\section*{Equivalent d electrons with a contact repulsion}

I work with $n$ electrons in one shell of orbital angular momentum $l$. They share a real radial function $R(r)$, normalised by $\int_0^\infty R^2r^2\,dr=1$. The Hamiltonian is a sum $H=\sum_{i<j}V_{ij}$ of spin-independent, rotationally invariant pair interactions, and I diagonalise it inside the configuration $l^n$. I drop the one-electron energy, which is common to all states of the configuration, and I leave out spin--orbit coupling, external fields and mixing with other configurations. Angular momenta are in units of $\hbar$, phases are those of Condon and Shortley, and $S$ and $L$ denote the total spin and the total orbital angular momentum.

With $\omega$ the angle between $\mathbf r_1$ and $\mathbf r_2$ and $P_k$ the Legendre polynomials, I define the Slater integrals $F^k$ by
\begin{equation}
V_{12}=\sum_k v_k(r_1,r_2)P_k(\cos\omega),\qquad
F^k=\iint v_k\,R^2(r_1)R^2(r_2)\,r_1^2r_2^2\,dr_1dr_2 .
\label{eq:slater}
\end{equation}

\subsection*{Problem 1. Slater integrals of a contact repulsion}

Find all $F^k$ for $V_{12}=g\,\delta^3(\mathbf r_1-\mathbf r_2)$ with $g>0$.

\paragraph{Solution.} I split the delta function into a radial and an angular factor. The completeness of the spherical harmonics and their addition theorem give
\begin{equation}
\begin{aligned}
\delta^3(\mathbf r_1-\mathbf r_2)&=\frac{\delta(r_1-r_2)}{r_1^2}\sum_{k,m}Y_{km}(\Omega_1)Y_{km}^*(\Omega_2)\\
&=\frac{\delta(r_1-r_2)}{r_1^2}\sum_k\frac{2k+1}{4\pi}P_k(\cos\omega).
\end{aligned}
\end{equation}
I read off $v_k=(2k+1)\,g\,\delta(r_1-r_2)/(4\pi r_1^2)$. The radial delta function removes one integration in \eqref{eq:slater}, which leaves
\begin{equation}
F^k=(2k+1)F^0,\qquad F^0=\frac{g}{4\pi}\int_0^\infty R^4r^2\,dr .
\label{eq:contact}
\end{equation}
The radial function therefore sets the energy scale and drops out of the ratios of the $F^k$.

\subsection*{Problem 2. The terms of $d^2$}

Express the term energies of $d^2$ through Racah's parameters
\begin{equation}
A=F^0-49F_4,\qquad B=F_2-5F_4,\qquad C=35F_4,
\label{eq:racah}
\end{equation}
where $F_2=F^2/49$ and $F_4=F^4/441$. Then specialise to the contact repulsion.

\paragraph{Solution.} Exchanging the two electrons multiplies the coupled orbital function by $(-1)^L$ and the spin function by $(-1)^{S+1}$. Antisymmetry thus requires $L+S$ to be even, and $L$ suffices to label a term. By the addition theorem $P_k(\cos\omega)$ is a scalar product of two tensors of rank $k$, one for each electron. Racah's formula for such a product gives the pair energy
\begin{equation}
\epsilon_L=(-1)^L(2l+1)^2\sum_k
\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix}^2
\begin{Bmatrix}l&l&L\\l&l&k\end{Bmatrix}F^k .
\end{equation}
For $l=2$ the $3j$ symbol restricts the sum to $k=0,2,4$. I evaluate the symbols and insert \eqref{eq:racah}:
\begin{equation}
\begin{aligned}
{}^1S:\quad\epsilon_0&=F^0+14F_2+126F_4=A+14B+7C,\\
{}^3P:\quad\epsilon_1&=F^0+7F_2-84F_4=A+7B,\\
{}^1D:\quad\epsilon_2&=F^0-3F_2+36F_4=A-3B+2C,\\
{}^3F:\quad\epsilon_3&=F^0-8F_2-9F_4=A-8B,\\
{}^1G:\quad\epsilon_4&=F^0+4F_2+F_4=A+4B+2C.
\end{aligned}
\label{eq:d2}
\end{equation}
For the contact repulsion, \eqref{eq:contact} gives $F_2=5F^0/49$ and $F_4=F^0/49$, so that
\begin{equation}
A=B=0,\qquad C=\tfrac57F^0 .
\label{eq:ABC}
\end{equation}
The five terms collapse into three levels. Both triplets lie at zero, ${}^1D$ and ${}^1G$ lie together at $2C$, and ${}^1S$ lies at $7C$.

\subsection*{Problem 3. The same levels from the wave function}

Obtain the contact energies of $l^2$ without the multipole expansion, and decide whether ${}^1D$ and ${}^1G$ also coincide in $f^2$.

\paragraph{Solution.} The expectation value of the delta function is the integral of the squared pair function at $\mathbf r_1=\mathbf r_2$. There the coupling rule for spherical harmonics reduces the angular part to a single harmonic:
\begin{equation}
\sum_{m,m'}\langle lm\,lm'|LM\rangle Y_{lm}(\Omega)Y_{lm'}(\Omega)
=\frac{2l+1}{\sqrt{4\pi}}\begin{pmatrix}l&l&L\\0&0&0\end{pmatrix}Y_{LM}(\Omega).
\end{equation}
I multiply by $R^2$, take the squared modulus and integrate. With $F^0$ from \eqref{eq:contact} the result is
\begin{equation}
\epsilon_L=(2l+1)^2\begin{pmatrix}l&l&L\\0&0&0\end{pmatrix}^2F^0 .
\end{equation}
The symbol vanishes for odd $L$: a triplet has an antisymmetric orbital function, which is zero where the interaction acts. For $l=2$ and $L=0,2,4$ the squared symbols are $1/5$, $2/35$ and $2/35$. They give $5F^0=7C$ and twice $10F^0/7=2C$, as in Problem 2.

For $l=3$ the squared symbols with $L=2$ and $L=4$ are $4/105$ and $2/77$, so ${}^1D$ lies at $28F^0/15$ and ${}^1G$ at $14F^0/11$. The coincidence of these singlets does not carry over to the f shell, and from here on I take $l=2$.

\subsection*{Problem 4. An operator form for $d^n$}

Write the contact interaction of two d electrons in terms of their spins and the projector on ${}^1S$, and sum it over all pairs.

\paragraph{Solution.} The product $\mathbf s_1\cdot\mathbf s_2$ equals $1/4$ in a triplet and $-3/4$ in a singlet. Hence $\tfrac12-2(\mathbf s_1\cdot\mathbf s_2)$ is zero in the triplets and two in the singlets. Multiplied by $C$, it reproduces all the pair energies except that of ${}^1S$, where $5C$ is missing. I therefore define $q_{12}$ as five times the projector on the ${}^1S$ state and obtain
\begin{equation}
V_{12}=C\left[\tfrac12-2(\mathbf s_1\cdot\mathbf s_2)+q_{12}\right].
\label{eq:pair}
\end{equation}
Both sides have the same eigenvalue on each of the five terms, so \eqref{eq:pair} is an operator identity on the antisymmetric states of two d electrons. A state of $d^n$ is antisymmetric in each pair, and I may use the identity for every $V_{ij}$.

There are $n(n-1)/2$ pairs, and squaring $\mathbf S=\sum_i\mathbf s_i$ gives $2\sum_{i<j}\mathbf s_i\cdot\mathbf s_j=\mathbf S^2-3n/4$. Since $n(n-1)/4+3n/4=n(n+2)/4$, the sum over pairs is
\begin{equation}
H=C\left[\frac{n(n+2)}4-\mathbf S^2+\hat Q\right],\qquad \hat Q=\sum_{i<j}q_{ij}.
\label{eq:H}
\end{equation}

\subsection*{Problem 5. Seniority}

Find the eigenvalues of $\hat Q$.

\paragraph{Solution.} Let $a^\dagger_{m\sigma}$ create a d electron with orbital projection $m$ and spin $\sigma$, let $\hat N$ count the electrons, and put
\begin{equation}
K^\dagger=\sum_{m=-2}^{2}(-1)^m\,a^\dagger_{m\uparrow}a^\dagger_{-m\downarrow}.
\end{equation}
Because $\langle 2m\,2{-m}|00\rangle=(-1)^m/\sqrt5$, this operator turns the empty shell into the ${}^1S$ state with squared norm 5. Thus $K^\dagger K$ equals $q_{12}$ on two-electron states. A two-body operator is fixed by its two-electron matrix elements, so $\hat Q=K^\dagger K$ for all $n$.

The five summands of $K^\dagger$ fill five disjoint pairs of spin orbitals. Each contributes to $[K,K^\dagger]$ one minus the occupations of its two spin orbitals, which gives
\begin{equation}
[K,K^\dagger]=5-\hat N,\qquad [\hat N/2,K^\dagger]=K^\dagger .
\end{equation}
These relations make $K^\dagger$, $K$ and $(\hat N-5)/2$ the raising operator, lowering operator and $z$ component of an angular momentum, the quasi-spin. The states of the shell therefore fall into ladders. The bottom state $|v\rangle$ of a ladder obeys $K|v\rangle=0$, and I define the seniority $v$ of the whole ladder as the number of electrons in that state. The quasi-spin is $(5-v)/2$, so $v\le5$ and the ladder runs through $n=v,v+2,\dots,10-v$. Since $K^\dagger$ is a scalar in both spin and orbit, $S$ and $L$ are constant along it.

To evaluate $\hat Q$ on the state with $p$ added pairs, I commute $K$ to the right through each factor $K^\dagger$:
\begin{equation}
\begin{aligned}
K(K^\dagger)^p|v\rangle&=\sum_{j=0}^{p-1}(5-v-2j)\,(K^\dagger)^{p-1}|v\rangle\\
&=p\,(6-v-p)\,(K^\dagger)^{p-1}|v\rangle .
\end{aligned}
\end{equation}
Applying $K^\dagger$ once more and setting $p=(n-v)/2$, I find the eigenvalue
\begin{equation}
Q(n,v)=\tfrac14(n-v)(12-n-v).
\label{eq:Q}
\end{equation}

\subsection*{Problem 6. The Laporte--Platt degeneracy}

Give the spectrum of the contact repulsion in $d^n$ and count the states in each level.

\paragraph{Solution.} The operators $\mathbf S^2$ and $\hat Q$ commute, so \eqref{eq:H} and \eqref{eq:Q} give
\begin{equation}
\begin{aligned}
E(n,S,v)&=C\left[\frac{n(n+2)}4-S(S+1)+Q(n,v)\right]\\
&=C\left[\frac{7n}2-\frac{v(12-v)}4-S(S+1)\right],
\end{aligned}
\label{eq:LP}
\end{equation}
with $C=5F^0/7$. At given $n$ the energy is fixed by $S$ and $v$, and terms that share these two numbers coincide whatever their $L$. This is the Laporte--Platt degeneracy. It holds within a single configuration $d^n$ with a common radial function and without spin--orbit coupling or external fields.

The second line of \eqref{eq:LP} shows that each added ${}^1S$ pair raises the energy by $7C$. A nonzero $A$ would add the same amount to every pair energy in \eqref{eq:d2}, and so would shift all of $d^n$ by $n(n-1)A/2$. The condition $B=0$ is therefore sufficient for the degeneracy.

For the count I choose the orbitals of the spin-up and spin-down electrons separately. The number of spin multiplets with spin $S$ is the number of determinants with spin projection $S$ minus the number with projection $S+1$:
\begin{equation}
\mathcal D(n,S)=\binom5{\frac n2+S}\binom5{\frac n2-S}-\binom5{\frac n2+S+1}\binom5{\frac n2-S-1}.
\end{equation}
A binomial coefficient is zero here when its lower index lies outside the range from 0 to 5. For $v\le5$, $K^\dagger$ maps the states of $d^{v-2}$ one to one onto the states of $d^v$ with seniority below $v$. The number of multiplets with seniority $v$ is thus $\mathcal N=\mathcal D(v,S)-\mathcal D(v-2,S)$, and the level holds $(2S+1)\mathcal N$ states. At the bottom of the ladders, $n=v$, I get
\begin{equation}
\begin{array}{c|c|c|cc|cc|ccc|ccc}
v&0&1&2&2&3&3&4&4&4&5&5&5\\
S&0&\frac12&1&0&\frac32&\frac12&2&1&0&\frac52&\frac32&\frac12\\ \hline
E/C&0&0&0&2&0&3&0&4&6&0&5&8\\
\mathcal N&1&5&10&14&10&35&5&35&35&1&14&35
\end{array}
\end{equation}
For $d^3$ I take the two columns with $v=3$, and the column with $v=1$ raised by $7C$. The quartets lie at zero with 40 states, the doublets of seniority 3 at $3C$ with 70 states, and the doublet of seniority 1 at $7C$ with 10 states.

\subsection*{Problem 7. The terms of $d^3$ for arbitrary $A$, $B$, $C$}

Find the energies of $d^3$ by fractional parentage, and check them against \eqref{eq:LP}.

\paragraph{Solution.} I couple the third electron to a parent term $(S',L')$ of electrons 1 and 2, keeping the parents from which the given $S$ and $L$ can be reached. Let $X_{ij}$ exchange electrons $i$ and $j$. My basis functions are already antisymmetric in 1 and 2, so the antisymmetriser acts on them as $(1-X_{13}-X_{23})/3$. Since $X_{13}=X_{12}X_{23}X_{12}$, the two exchanges have the same matrix in this basis.

That matrix is the product of an orbital and a spin recoupling coefficient, with phases $(-1)^{L'+L''}$ and $(-1)^{1+S'+S''}$. The phases multiply to $-1$ because $L'+S'$ and $L''+S''$ are even. With $[j]=2j+1$, the antisymmetriser becomes the projector
\begin{equation}
\Pi_{L'L''}=\frac13\delta_{L'L''}+\frac23\sqrt{[L'][S'][L''][S'']}
\begin{Bmatrix}2&2&L'\\2&L&L''\end{Bmatrix}
\begin{Bmatrix}\frac12&\frac12&S'\\\frac12&S&S''\end{Bmatrix}.
\end{equation}
Its trace counts the terms with the given $S$ and $L$. The components of a real unit vector $u$ in its range are coefficients of fractional parentage. In antisymmetric states the three pairs contribute equally, and $V_{12}$ is diagonal in the parent, so
\begin{equation}
\langle u|H|u'\rangle=3\sum_{L'}u_{L'}\,\epsilon_{L'}\,u'_{L'} .
\label{eq:cfp}
\end{equation}
Where the trace is 1, the weights $u_{L'}^2$ are the diagonal elements of $\Pi$. I list them by parent, together with the energies from \eqref{eq:d2} and \eqref{eq:cfp}, writing $E_A$ for the common shift $n(n-1)A/2$ at $n=3$:
\begin{equation}
\begin{array}{c|cccc|l}
&{}^3P&{}^1D&{}^3F&{}^1G&\text{energy}\\ \hline
{}^4F&1/5&0&4/5&0&E_A-15B\\
{}^4P&8/15&0&7/15&0&E_A\\
{}^2P&7/30&1/2&4/15&0&E_A-6B+3C\\
{}^2F&2/5&1/7&1/10&5/14&E_A+9B+3C\\
{}^2G&0&5/21&1/2&11/42&E_A-11B+3C\\
{}^2H&0&0&1/2&1/2&E_A-6B+3C
\end{array}
\label{eq:d3}
\end{equation}
These terms have no ${}^1S$ parent, so $\hat Q$ vanishes on them and their seniority is 3.

For ${}^2D$ the trace is 2. I normalise the column $L'=0$ of $\Pi$ to get a vector $u^{(1)}$, and subtracting its projector from $\Pi$ leaves the projector on a second vector $u^{(3)}$. In the order $L'=0,\dots,4$ they are
\begin{equation}
\begin{aligned}
u^{(1)}&=\bigl(4,\,-3,\,-\sqrt5,\,-\sqrt{21},\,-3\bigr)/\sqrt{60},\\
u^{(3)}&=\bigl(0,\,-7,\,3\sqrt5,\,\sqrt{21},\,-5\bigr)/\sqrt{140}.
\end{aligned}
\end{equation}
Replacing the pair energies in \eqref{eq:cfp} by $(5,0,0,0,0)$ gives the matrix of $\hat Q$. It is diagonal with entries $4=Q(3,1)$ and $0=Q(3,3)$, so the superscripts are the seniorities. In this basis \eqref{eq:cfp} gives
\begin{equation}
H({}^2D)=\begin{pmatrix}E_A+7B+7C&3\sqrt{21}\,B\\3\sqrt{21}\,B&E_A+3B+3C\end{pmatrix}.
\label{eq:2D}
\end{equation}
The eight terms contain $\binom{10}{3}=120$ states, so the list is complete. At $A=B=0$, \eqref{eq:d3} and \eqref{eq:2D} reduce to the levels $0$, $3C$ and $7C$ of \eqref{eq:LP}, which I have now obtained without the quasi-spin.

\subsection*{Problem 8. The doublets at small $B/C$}

Put $x=B/C$, with $B\ge0$ and $C>0$. Measure the doublets of $d^3$ from ${}^4F$ and find how the degeneracy is approached as $x\to0$.

\paragraph{Solution.} I diagonalise \eqref{eq:2D} and subtract $E_A-15B$ from every energy, which removes $A$. With $\rho=\sqrt{4+8x+193x^2}$ the excitation energies $\Delta$ are
\begin{equation}
\begin{aligned}
\Delta({}^2G)&=C(3+4x),\\
\Delta({}^2P)=\Delta({}^2H)&=C(3+9x),\\
\Delta({}^2F)&=C(3+24x),\\
\Delta({}^2D_\pm)&=C(5+20x\pm\rho).
\end{aligned}
\label{eq:exc}
\end{equation}
The terms ${}^2P$ and ${}^2H$ thus coincide at every $x$. Writing $\rho^2=(2+2x)^2+189x^2$ and expanding the root, I get
\begin{equation}
\begin{aligned}
\Delta({}^2D_-)/C&=3+18x-\tfrac{189}{4}x^2+O(x^3),\\
\Delta({}^2D_+)/C&=7+22x+\tfrac{189}{4}x^2+O(x^3).
\end{aligned}
\end{equation}
The lower eigenvector of \eqref{eq:2D} contains seniority 1 with the weight
\begin{equation}
w=\frac12\left(1-\frac{2+2x}{\rho}\right)=\frac{189}{16}x^2+O(x^3).
\label{eq:w}
\end{equation}
The splittings about $3C$ therefore vanish linearly in $x$, and the seniority admixture vanishes quadratically.

For $x>0$, comparing squares shows that $2+2x<\rho<2+16x$. This places ${}^2D_-$ between ${}^2G$ and ${}^2F$, so the five doublets that meet at $3C$ span the width $\Delta({}^2F)-\Delta({}^2G)=20B$. The gap from the top of this group to ${}^2D_+$ is $C(2-4x+\rho)$. Width and gap are equal when $\rho=24x-2$, that is at
\begin{equation}
x_*=\frac{104}{383}=0.272,
\end{equation}
and for $x<x_*$ the group is narrower than the gap.

\subsection*{Problem 9. A model of Cr$^{3+}$}

I model Cr$^{3+}$ as a free ion with three electrons in a d shell, with the assumed radial function
\begin{equation}
R^2(r)=\frac{(2/a)^7}{6!}\,r^4e^{-2r/a}
\end{equation}
and an assumed length $a=0.2$~\AA. The numbers below belong to this model. Show that the Coulomb repulsion cannot give $x=0$ for any radial function. Then follow the doublets under
\begin{equation}
V_{12}=(1-\lambda)\frac{e^2}{4\pi\varepsilon_0|\mathbf r_1-\mathbf r_2|}+\lambda\,g\,\delta^3(\mathbf r_1-\mathbf r_2),\qquad0\le\lambda\le1,
\end{equation}
with $g$ chosen so that $C$ does not depend on $\lambda$.

\paragraph{Solution.} From \eqref{eq:racah},
\begin{equation}
x=\frac{9}{35}\,\frac{F^2}{F^4}-\frac17 ,
\end{equation}
so $x=0$ requires $F^4/F^2=9/5$. The Coulomb kernel is $v_k=(e^2/4\pi\varepsilon_0)\,r_<^k/r_>^{k+1}$, where $r_<$ and $r_>$ are the smaller and the larger radius. It is positive and decreases with $k$ wherever $r_1\ne r_2$. Hence $0<F^4<F^2$ and $x>4/35$ for any $R$, and reaching the limit takes a change of the interaction.

At $\lambda=0$ I substitute $r_<=y\,r_>$ in \eqref{eq:slater} and integrate over $r_>$:
\begin{equation}
F^k=\frac{e^2}{4\pi\varepsilon_0a}\;4\binom{12}{6}\int_0^1\frac{y^{k+6}}{(1+y)^{13}}\,dy .
\end{equation}
This gives $F^2=9.81$~eV and $F^4=6.40$~eV. The Racah parameters at this end are $B_0=0.128$~eV and $C=0.508$~eV, with the ratio $x_0=0.251$.

At $\lambda=1$ I need $\int_0^\infty R^4r^2\,dr=7/(256a^3)$. Equations \eqref{eq:contact} and \eqref{eq:ABC} then give $C=5g/(2^{10}\pi a^3)$, and the two ends have the same $C$ for $g=2.61$~eV\,\AA$^3$. The Slater integrals are linear in the interaction, so $C$ stays fixed along the whole path, while $B=(1-\lambda)B_0$ and $x=(1-\lambda)x_0$. From \eqref{eq:exc} and \eqref{eq:w} I obtain the following excitation energies, in eV, and admixtures $w$.

\begin{center}
\begin{tabular}{cc|ccccc|c}
$\lambda$&$x$&${}^2G$&${}^2P,{}^2H$&${}^2D_-$&${}^2F$&${}^2D_+$&$w$\\ \hline
0&0.251&2.03&2.67&2.93&4.59&7.26&0.2068\\
0.5&0.126&1.78&2.10&2.37&3.06&5.26&0.1034\\
0.8&0.050&1.63&1.75&1.93&2.14&4.17&0.0251\\
0.95&0.013&1.55&1.58&1.63&1.68&3.70&0.0018\\
1&0&1.52&1.52&1.52&1.52&3.55&0
\end{tabular}
\end{center}

At the Coulomb end the five lower doublets span $2.55$~eV and their gap to ${}^2D_+$ is $2.67$~eV. Since $x_0<x_*$, the group is narrower than the gap along the whole path. As $B/C\to0$, the terms ${}^2P$, ${}^2D_-$, ${}^2F$, ${}^2G$ and ${}^2H$ merge into the level with $S=\tfrac12$ and $v=3$, whose $2(3+5+7+9+11)=70$ states lie $3C=1.52$~eV above the quartets. The term ${}^2D_+$ becomes the level with $S=\tfrac12$ and $v=1$ at $7C=3.55$~eV. The two doublet levels are then separated by $Q(3,1)\,C=4C$, and their excitation energies stand in the ratio $7/3$, independent of $g$ and of the radial function.

The merging of the doublets follows from \eqref{eq:exc}, which I plot as $\Delta/C$ against $x$; at fixed $C=0.508$~eV the path of the model runs leftwards from $x_0=0.251$ at $\lambda=0$ to $x=0$ at $\lambda=1$. The five lower doublets, whose width equals their gap to ${}^2D_+$ at $x_*=0.272$, close into the level at $3C$, while ${}^2D_+$ descends to $7C$. The Coulomb repulsion alone stays to the right of the marked bound $x=4/35$ for any radial function, and there the group is still split.

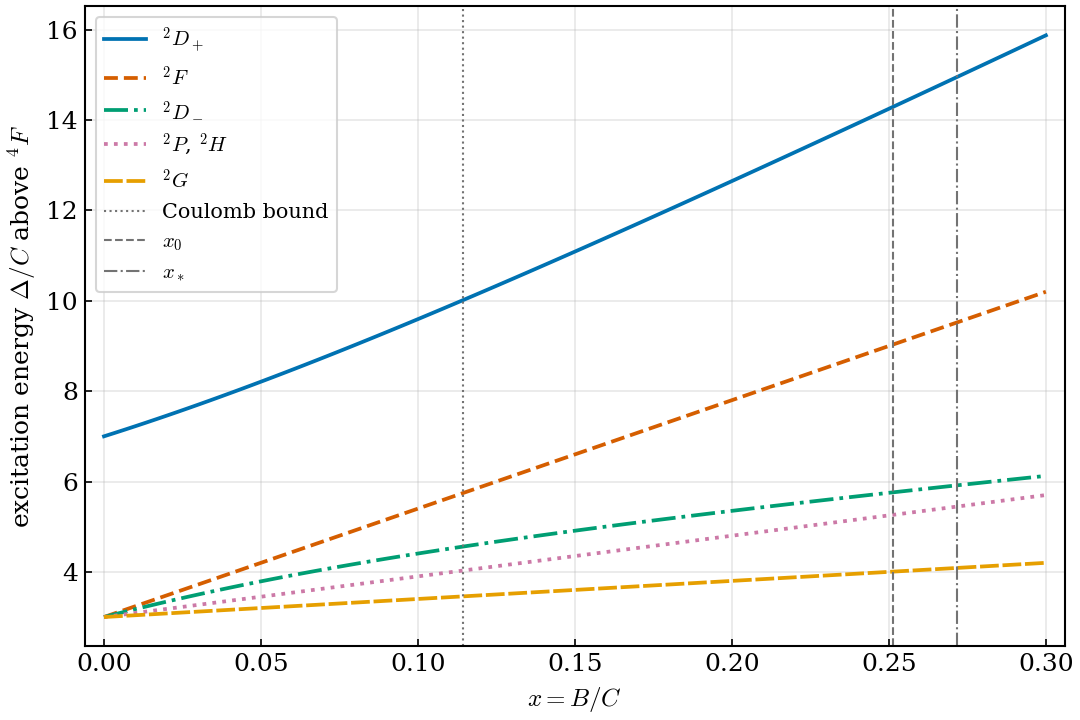

